Orthogonality of channel wave operators and the multichannel S operator

1. Channels and premises

The Hamiltonian H is self-adjoint and time independent on a Hilbert space ℋ, with the centre-of-mass motion removed. Scalar products are antilinear in the first argument, * is complex conjugation and † is the adjoint.

A channel α specifies the bound fragments and the internal state of each. Its subspace ℋ_α ⊂ ℋ consists of these internal states times any square-integrable state of relative motion, and P_α projects onto it. On ℋ_α the channel Hamiltonian is H_α = ε_α + K_α, internal energy plus relative kinetic energy, with one energy zero for all channels. The channel interaction is W_α = H − H_α. A free packet moves as

φ_α(t) = exp(−iH_α t/ħ) φ_α.

Two premises are used from the start.

(P1) Short range. For a dense set of φ_α in ℋ_α, the packet φ_α(t) stays in the domains of H and H_α, and the integral of ‖W_α φ_α(t)‖ over all times is finite.

(P2) Separation. For α ≠ β, ⟨φ_β(t)|φ_α(t)⟩ → 0 as |t| → ∞.

Channels with the same fragments in orthogonal internal states satisfy (P2) at once, since their overlap is zero at every time. For different arrangements it needs an argument.

Take three hydrogen atoms A, B, C of mass m on a line, treated as distinguishable. Channel a is A + BC and channel b is AB + C. Let x = x_B − x_A and y = x_C − x_B, each ranging over the real line. With a normalised, integrable bond function ξ, the free packets are

φ_a(t) = ξ(y) g_a(x + y/2, t),   φ_b(t) = ξ(x) g_b(y + x/2, t).

The relative motion has reduced mass μ = 2m/3. Both functions can be nonzero where x and y are both small, so ℋ_a and ℋ_b are not orthogonal. Let g_a and g_b be normalised Gaussians whose densities have rms width w₀ at t = 0. Free spreading gives

w(t)² = w₀² + (ħt/(2μw₀))²,   max |g|² = 1/(√(2π) w(t)).

Replace each Gaussian by its largest modulus in the overlap integral:

|⟨φ_b(t)|φ_a(t)⟩| ≤ (∫|ξ(x)| dx)² / (√(2π) w(t)) → 0.

Combinations of Gaussians are dense, and an overlap is bounded by the product of the norms. Hence (P2) holds for all packets in these two channels.

2. The general statement

Existence. Define Ω_α(t) = exp(iHt/ħ) exp(−iH_α t/ħ) on ℋ_α. Then

d/dt [Ω_α(t) φ_α] = (i/ħ) exp(iHt/ħ) W_α φ_α(t).

By (P1) the norm of this derivative is integrable, so Ω_α(t) φ_α converges at both ends of the time axis (Cook's criterion). Since Ω_α(t) preserves norms, convergence extends from the dense set to all of ℋ_α. The strong limits

Ω_α^(±) = lim Ω_α(t) for t → ∓∞   (1)

are isometries from ℋ_α into ℋ. The sign (+) labels the state that was the free packet in the far past, and (−) the state that becomes it in the far future.

Intertwining. For fixed t′,

exp(−iHt′/ħ) Ω_α(t) = Ω_α(t − t′) exp(−iH_α t′/ħ).

The shift does not change the limit. Take the limit, then differentiate at t′ = 0 on the domain of H_α:

exp(−iHt′/ħ) Ω_α^(±) = Ω_α^(±) exp(−iH_α t′/ħ),   H Ω_α^(±) = Ω_α^(±) H_α.   (2)

Orthogonality. At equal times the unitary factor exp(iHt/ħ) cancels from a scalar product:

⟨Ω_β(t) φ_β|Ω_α(t) φ_α⟩ = ⟨φ_β(t)|φ_α(t)⟩.   (3)

For α = β the right side is constant. For α ≠ β it tends to zero by (P2). With the same sign on both operators, and 1_α the identity on ℋ_α,

Ω_β^(±)† Ω_α^(±) = δ_βα 1_α.   (4)

So Q_α^(±) = Ω_α^(±) Ω_α^(±)† are mutually orthogonal projectors for each sign, although P_β P_α need not vanish.

The S operator. Form the external direct sum ℋ_as = ⊕ℋ_α. Its elements are lists of packets, one for each channel, with squared norm Σ‖φ_α‖². Let Ω^(±) map a list to Σ Ω_α^(±) φ_α. By (4) these maps are isometries, and Q^(±) = Σ Q_α^(±) projects onto their ranges. Define

S = Ω^(−)† Ω^(+),   S_βα = Ω_β^(−)† Ω_α^(+).   (5)

Use (2) for the right factor and its adjoint for the left factor:

H_β S_βα = S_βα H_α.   (6)

Thus S connects states of equal total energy. The kinetic energy changes by ε_α − ε_β.

Unitarity. From the definition,

S†S = Ω^(+)† Q^(−) Ω^(+),   SS† = Ω^(−)† Q^(+) Ω^(−).

The first product is 1 precisely when the range of Ω^(+) lies inside that of Ω^(−). The second is 1 precisely when the reverse inclusion holds. Add a third premise.

(P3) Asymptotic completeness. Q^(+) = Q^(−) = 1 − P_B, where P_B projects onto the bound states of H.

Then S is unitary on ℋ_as. An incoming packet φ_α ends in channel β as the free packet S_βα φ_α, with probability ‖S_βα φ_α‖² if φ_α is normalised. These probabilities add to 1.

3. A model: two half chains with one shared site

Replace the exchange path by orthonormal sites |n⟩, with n any integer and spacing d. Sites n < 0 represent A + BC, sites n > 0 represent AB + C, and site 0 is the symmetric configuration ABC. The model has one internal state in each arrangement and no breakup channel. With hopping energy J > 0 and a barrier V > 0 on site 0,

(Hψ)(n) = J [2ψ(n) − ψ(n+1) − ψ(n−1)] + V δ_n0 ψ(0).   (7)

Let ℋ_a be spanned by the sites n ≤ 0 and ℋ_b by the sites n ≥ 0. Both contain site 0, so

P_a P_b = |0⟩⟨0|,   P_a + P_b = 1 + |0⟩⟨0|.   (8)

One shared site is the smallest nonzero intersection the subspaces can have. Let H_α be (7) with V = 0, projected onto ℋ_α. On either arm write j = |n| for the distance from site 0. The eigenstates of H_α vanish off their own arm, and on it they are

u_α,k(j) = √(2/π) sin[k(j+1)],   E(k) = 2J(1 − cos k),   0 < k < π.   (9)

They are normalised to δ(k − k′). Both thresholds are at E = 0, and the band ends at 4J. The choice J = ħ²/(2μd²) makes E(k) tend to the kinetic energy ħ²(k/d)²/(2μ) as k → 0. The time unit is t₀ = ħ/J, and the group velocity is 2 sin k sites per t₀.

Free states of different channels overlap, even at different energies:

⟨u_b,k′|u_a,k⟩ = (2/π) sin k′ sin k.   (10)

A packet with amplitude f is φ_α = ∫ f(k) u_α,k dk. All k integrals run from 0 to π. Its value on the shared site is

φ_α(0,t) = √(2/π) ∫ f(k) sin k exp(−iE(k)t/ħ) dk.   (11)

Check the premises. On ℋ_a, H differs from H_a by the barrier and by the hop from site 0 to site 1. The same holds for ℋ_b with site −1:

W_a φ = φ(0) (V|0⟩ − J|1⟩),   W_b φ = φ(0) (V|0⟩ − J|−1⟩).

Therefore

‖W_α φ_α(t)‖ = √(V² + J²) |φ_α(0,t)|,
⟨φ_b(t)|φ_a(t)⟩ = φ_b(0,t)* φ_a(0,t).   (12)

Take f smooth and zero near k = 0 and k = π; such amplitudes are dense. On their support dE/dk ≠ 0, so repeated integration by parts makes (11) fall faster than any power of 1/|t|. By (12), this one decay proves both (P1) and (P2).

4. The wave operators in closed form

The part of u_a,k that moves towards site 0 is (i/√(2π)) exp[−ik(j+1)]. Seek a solution of Hψ = Eψ with this incoming wave and outgoing waves otherwise:

ψ_a,k(n) = (i exp(−ik)/√(2π)) [exp(ikn) + r exp(ik|n|)],
ψ_b,k(n) = ψ_a,k(−n).   (13)

The equation holds at every n ≠ 0. Put τ = 1 + r, s = sin k and v = V/(2J). At n = 0 it reads

2iJs − 2iJsτ + Vτ = 0.

The transmission and reflection amplitudes follow:

τ = s/(s + iv),   r = −iv/(s + iv).   (14)

With the phase η = −arctan(v/s), they are τ = cos η exp(iη) and r = i sin η exp(iη). They obey

|r|² + |τ|² = 1,   r*τ + τ*r = 0,   Re r = −|r|².   (15)

Claim: the limit (1) is

Ω_α^(+) φ_α = Ψ_α = ∫ f(k) ψ_α,k dk.   (16)

Proof. The norm of Ψ_α − Ω_α(t) φ_α equals that of exp(−iHt/ħ) Ψ_α − φ_α(t). The incoming waves cancel in ψ_α,k − u_α,k. For f in the dense set, the remainder on each arm has the form

∫ F(k) exp[i(kj − E(k)t/ħ)] dk,

with F smooth and supported where f is. For t < 0 the k derivative of the phase is j + 2(|t|/t₀) sin k, which has no zero on the support. One integration by parts bounds the integral by a constant times 1/(j + |t|/t₀). The sum of its square over j is then at most a constant times t₀/|t|, which vanishes as t → −∞. Continuity extends (16) to every square-integrable f.

H and the u_α,k are real, so complex conjugation reverses time. Hence Ω_α^(−) is given by (16) with ψ_α,k* in place of ψ_α,k. Each wave operator takes a free state of energy E(k) to an eigenstate of H with the same energy. This is (2).

5. Orthogonality by direct summation

The states (13) allow a check of (4) that does not use the time limit. Insert a factor z^|n| and let z → 1 from below. The geometric series gives, for |q| < 2π,

D(q) = Σ_n exp(iq|n|) = 2π δ(q) + i cot(q/2),

with the cotangent read as a principal value. Primes mark quantities at k′. The product of the two plane waves gives δ(k − k′) for equal channels. For different channels it gives δ(k + k′), which is zero on the range of k. The other terms are the same in both cases, because exp(ik|n|) is even in n:

⟨ψ_β,k′|ψ_α,k⟩ = δ_βα δ(k − k′) + exp[i(k′ − k)] X/(2π),

X = (r/2) [D(k−k′) + D(k+k′)] + (r′*/2) [D(k−k′) + D(−k−k′)] + r r′* D(k−k′).

The coefficient of δ(k − k′) in X is 2π(Re r + |r|²), which vanishes by (15). The cotangents combine to

i [r s + r′* s′ + r r′* (s + s′)] / (cos k′ − cos k).

Insert (14) and multiply the bracket by (s + iv)(s′ − iv). The result is

−ivs(s′ − iv) + ivs′(s + iv) + v²(s + s′) = 0.

So X = 0, and

⟨ψ_β,k′|ψ_α,k⟩ = δ_βα δ(k − k′).   (17)

The overlap (10) of the free states has no counterpart among the scattering states, whatever the barrier height.

6. Completeness and the S matrix

Try a bound state χ(n) = √Z (−λ)^|n| with 0 < λ < 1. The sites n ≠ 0 require E_B = J(2 + λ + 1/λ). Site 0 requires 1/λ − λ = 2v. Normalisation gives Z = (1 − λ²)/(1 + λ²). Thus

λ = √(1 + v²) − v,   E_B = 2J [1 + √(1 + v²)],   Z = v/√(1 + v²).   (18)

This level lies above the band, so χ is orthogonal to all scattering states. Consequently

Y = 1 − Q_a^(+) − Q_b^(+) − |χ⟩⟨χ|

is a projector that commutes with H. To show that Y = 0, treat the two parities in turn.

Odd sequences. The difference ψ_a,k − ψ_b,k is proportional to sin kn. These functions span the odd sequences by the Fourier sine theorem, so Y annihilates them.

Even sequences. The scattering states put on site 0 the weight

Σ_α ∫ |ψ_α,k(0)|² dk = (1/π) ∫ s²/(s² + v²) dk = 1 − Z.   (19)

The bound state supplies the remaining Z. Hence ⟨0|Y|0⟩ = 0, and so Y|0⟩ = 0. Then Y also annihilates H|0⟩, H²|0⟩ and all higher powers. Each power reaches one site further on both sides, so these vectors span the even sequences.

Therefore Y = 0. Complex conjugation gives the same result for the sign (−), since χ is real. This proves (P3) for the model, with P_B = |χ⟩⟨χ|.

To find S, rewrite (13) on arm β as

ψ_α,k(j) = (i/√(2π)) [δ_βα exp(−ik(j+1)) − M_βα exp(ik(j+1))],

M_aa = M_bb = −exp(−2ik) r,   M_ba = M_ab = −exp(−2ik) τ.   (20)

The factor −exp(−2ik) comes from the node of the free states at j = −1. The 2 × 2 matrix M(k) is symmetric, and it is unitary by (15). Comparing the coefficients of the incoming and outgoing waves on each arm gives

ψ_α,k = Σ_β M_βα ψ_β,k*.

Take the scalar product with ψ_β,k′* and use the complex conjugate of (17):

⟨u_β,k′|S_βα|u_α,k⟩ = M_βα(k) δ(k − k′).   (21)

E(k) increases throughout the band, so the delta function conserves energy. For states normalised in energy the kernel is M_βα δ(E − E′), as (6) requires. The eigenvalues of M are −exp[2i(η − k)] for the even combination of channels and exp(−2ik) for the odd one. Both have modulus 1.

A normalised packet entering in channel a is reflected or exchanged with probabilities

p_a = ∫ |f|² v²/(s² + v²) dk,   p_b = ∫ |f|² s²/(s² + v²) dk.   (22)

7. Numbers for Gaussian packets

Take m = 1.008 amu, an assumed spacing d = 0.1 Å and an assumed barrier V = 0.4 eV. All results below belong to this model. The derived parameters are

μ = 0.672 amu,   J = 0.311 eV,   v = 0.643,   t₀ = 2.12 fs.

The bound state has E_B = 1.36 eV, above the band edge at 1.24 eV. Its weight on site 0 is Z = 0.5409. Numerical integration of (19) gives the remaining 0.4591.

In both channels use the same amplitude,

f(k) = C exp[−(k − k₀)²/(4σ²)],   k₀ = 1.2,   σ = 0.15,

with C > 0 fixed by normalisation on 0 < k < π. The mean energy is 0.3992 eV.

Free overlap. By (12) the overlap is O(t) = |φ_a(0,t)|². It is even in t because f is real. Extending the Gaussian integrals over the whole k axis gives

O(0) ≈ 4σ √(2/π) exp(−2σ²) sin²k₀ = 0.398.

Integration of (11) over the band gives the following values.

|t|/t₀     |t| in fs     O(t)
0          0             0.398
2          4.23          0.222
4          8.47          0.0378
6          12.7          0.00181
8          16.9          2.68 × 10⁻⁵

By (3), the last column is also ⟨Ω_b(t) φ_b|Ω_a(t) φ_a⟩. The table thus follows the approach to the limit (4).

Overlap of the scattering packets. Split (16) into even and odd parts, Ψ_a = Ψ_e + Ψ_o and Ψ_b = Ψ_e − Ψ_o. From (13) and (14),

Ψ_e(n) = (i/√(2π)) ∫ f exp[i(η − k)] cos(k|n| + η) dk,
Ψ_o(n) = −(1/√(2π)) ∫ f exp(−ik) sin kn dk.

The two parities are orthogonal, so ⟨Ψ_b|Ψ_a⟩ = ‖Ψ_e‖² − ‖Ψ_o‖². Summing over the sites |n| ≤ 20, with the k integrals taken on a grid of step 0.12, gives

‖Ψ_e‖² = 0.50000,   ‖Ψ_o‖² = 0.50000.

Their sum checks the isometry and their difference checks the orthogonality. Site 0 contributes 0.0772 to ⟨Ψ_b|Ψ_a⟩, and the other sites together contribute -0.0772. The two scattering packets occupy common sites, and their overlap vanishes by cancellation.

Compare the overlap O(t) of the free packets with that of the scattering packets exp(−iHt/ħ) Ψ_α, plotted for t ≥ 0 with k₀ = 1.2, σ = 0.15 and V = 0.4 eV. The free overlap starts at 0.398 and dies away only as the packets leave site 0. For the scattering packets site 0 also gives a positive contribution, but by (4) the other sites give exactly its negative, so the total is zero at every time.

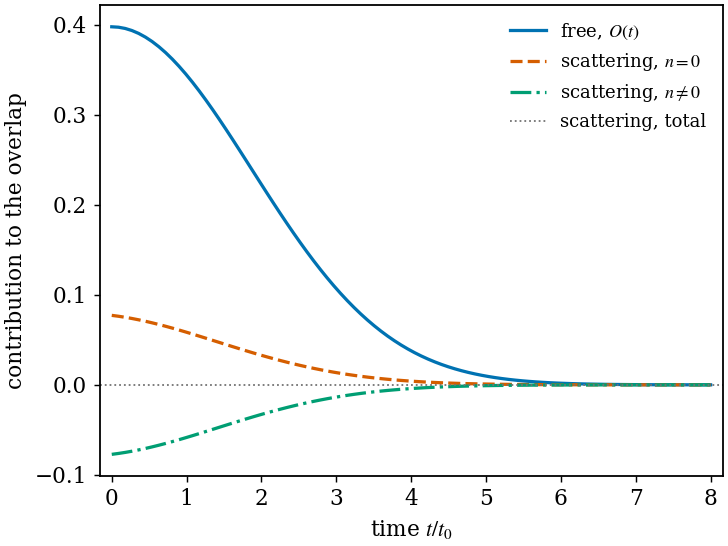

Opposite signs. Equation (4) does not apply to one (+) and one (−) operator. By (21) that overlap is an exchange amplitude:

|⟨Ω_b^(−) φ_b|Ω_a^(+) φ_a⟩| = |∫ |f|² M_ba dk| = 0.790.

Probabilities. Equation (22) gives p_a = 0.3288 and p_b = 0.6712, with sum 1. As a check in position space, evolve (16) to t = 10 t₀ by inserting exp(−iE(k)t/ħ) under the integral. The probability on the product-side sites 1 ≤ n ≤ 40 is then 0.6712, in agreement with p_b.

Energy. The outgoing packet in channel β has amplitude M_βa f and mean energy

Ē_β = (1/p_β) ∫ |M_βa f|² E(k) dk.

The values are Ē_a = 0.3923 eV and Ē_b = 0.4026 eV. The exchanged packet has the higher mean, because |τ|² and |r|² weight the components of f differently. Each component keeps its energy, and

p_a Ē_a + p_b Ē_b = 0.3992 eV

equals the incoming mean.

8. Model and general statement compared

Existence and intertwining. The general result (1), (2) needs (P1). In the model W_α has rank one, (P1) follows from the decay of one site amplitude, and the limit is the explicit map (16).

Orthogonality. The general result (4) needs (P2) in addition, and it places no condition on the overlap at finite time. In the model P_a P_b = |0⟩⟨0| and the free packets overlap by 0.398 at t = 0, while Q_a^(±) Q_b^(±) = 0 by (17).

Counting of states. The free projectors (8) count site 0 twice. The projectors Q_a^(+) and Q_b^(+) together give it the weight 1 − Z, and the bound state brings the total to 1.

Energy conservation. Equation (6) follows from intertwining without (P3). In the model it is the delta function in (21).

Unitarity. This needs the ranges of Ω^(+) and Ω^(−) to coincide. To see that (P1) and (P2) do not suffice, omit channel b from the list of channels and keep H unchanged. The operators Ω_a^(±) remain isometries and still obey (2). The scattering operator shrinks to S_aa, which still conserves energy, but ‖S_aa φ_a‖² = p_a = 0.329 is less than 1. The missing probability p_b = 0.671 is the squared norm of the part of Ω_a^(+) φ_a outside the range of Ω_a^(−). That part lies in the range of Ω_b^(−), and including channel b restores (P3) and a unitary S.